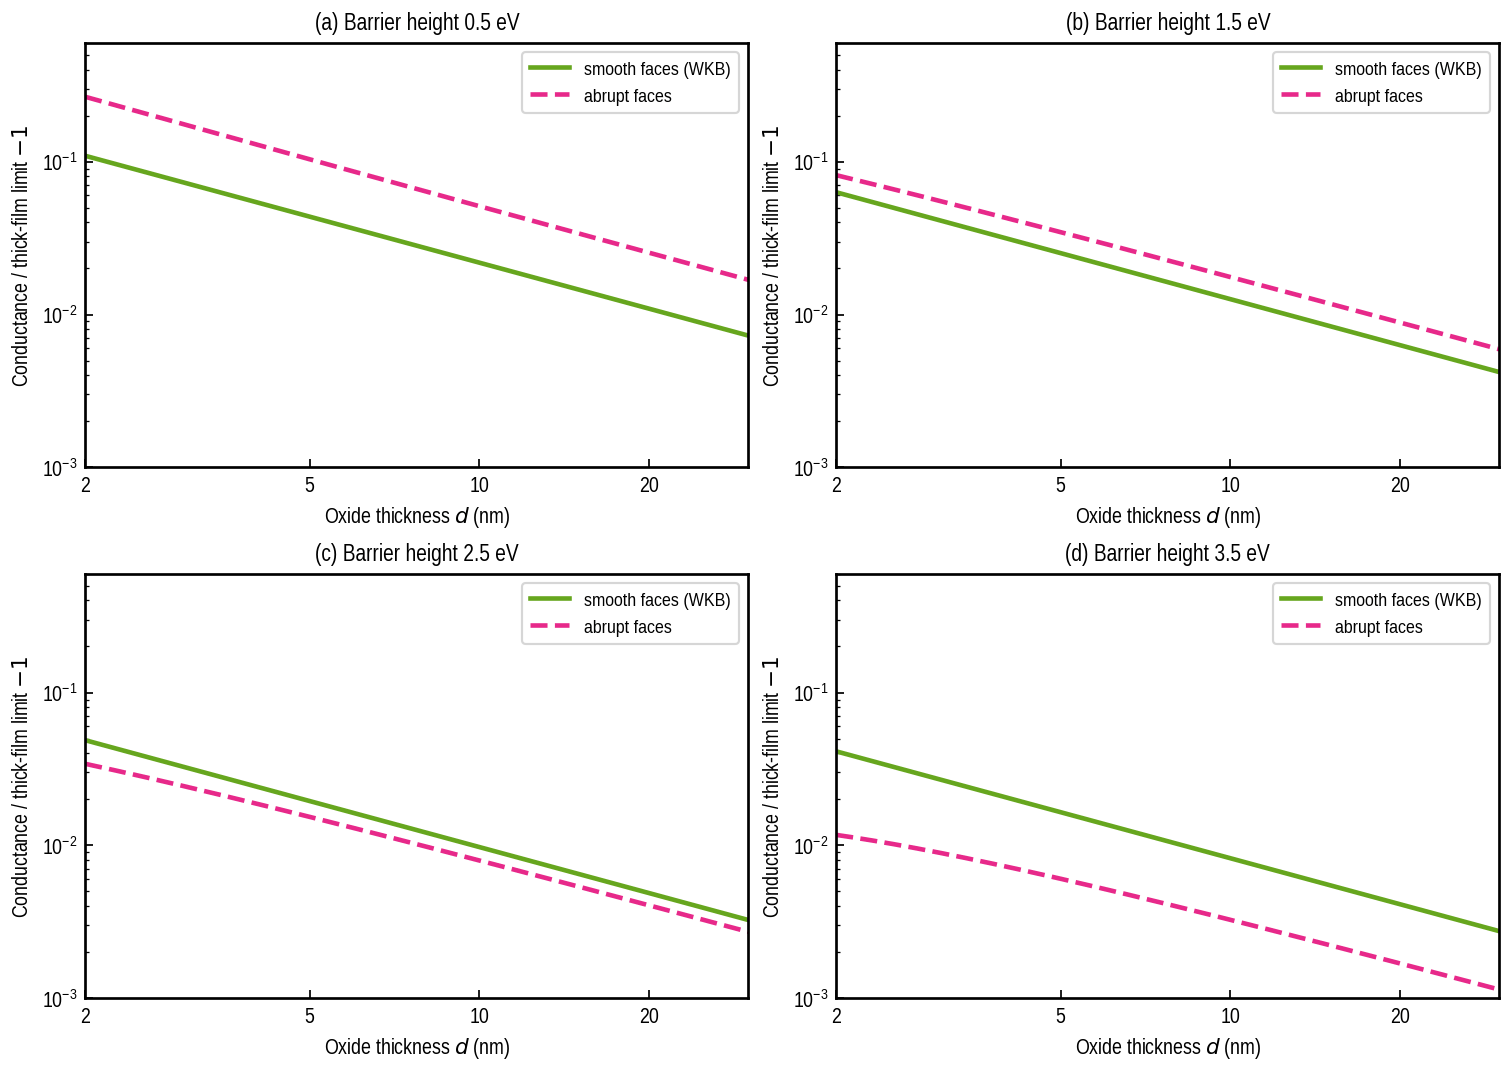

Each curve shows how far the zero-bias tunnelling conductance of a flat oxide barrier between free-electron metals lies above its own thick-film limit. Division by that limit removes the constant factor due to abrupt faces, but not its variation with angle. That variation reveals the metal's Fermi energy.

The face factor peaks when the normal velocity in the metal, $\hbar k_z/m$, equals $\hbar\kappa_z/m_{ox}$ in the oxide, where $\kappa_z$ is the decay constant. Tilting the incident wave lowers $k_z$ and raises $\kappa_z$. Thinner films admit a wider cone of electrons, so the dashed curve lies above the solid one if tilt improves the match, and below if it spoils it. At a match for normal incidence, the factor is stationary and the two curves share the same leading $1/d$ term.

Compare panels (b) and (c) at the right-hand edge, where higher orders matter least. Measure the signed vertical distance between the curves in each, and interpolate linearly to the barrier height $\phi^*$ at which it vanishes. Matching the velocities there gives

$$E_F=\frac{\hbar^2k_F^2}{2m}=\frac{m}{m_{ox}}\,\phi^*,$$

measured from the metal's band bottom. With the model's $m_{ox}=0.40\,m$, your result should lie near the 5.5 eV that follows from its $k_F=12\ \text{nm}^{-1}$.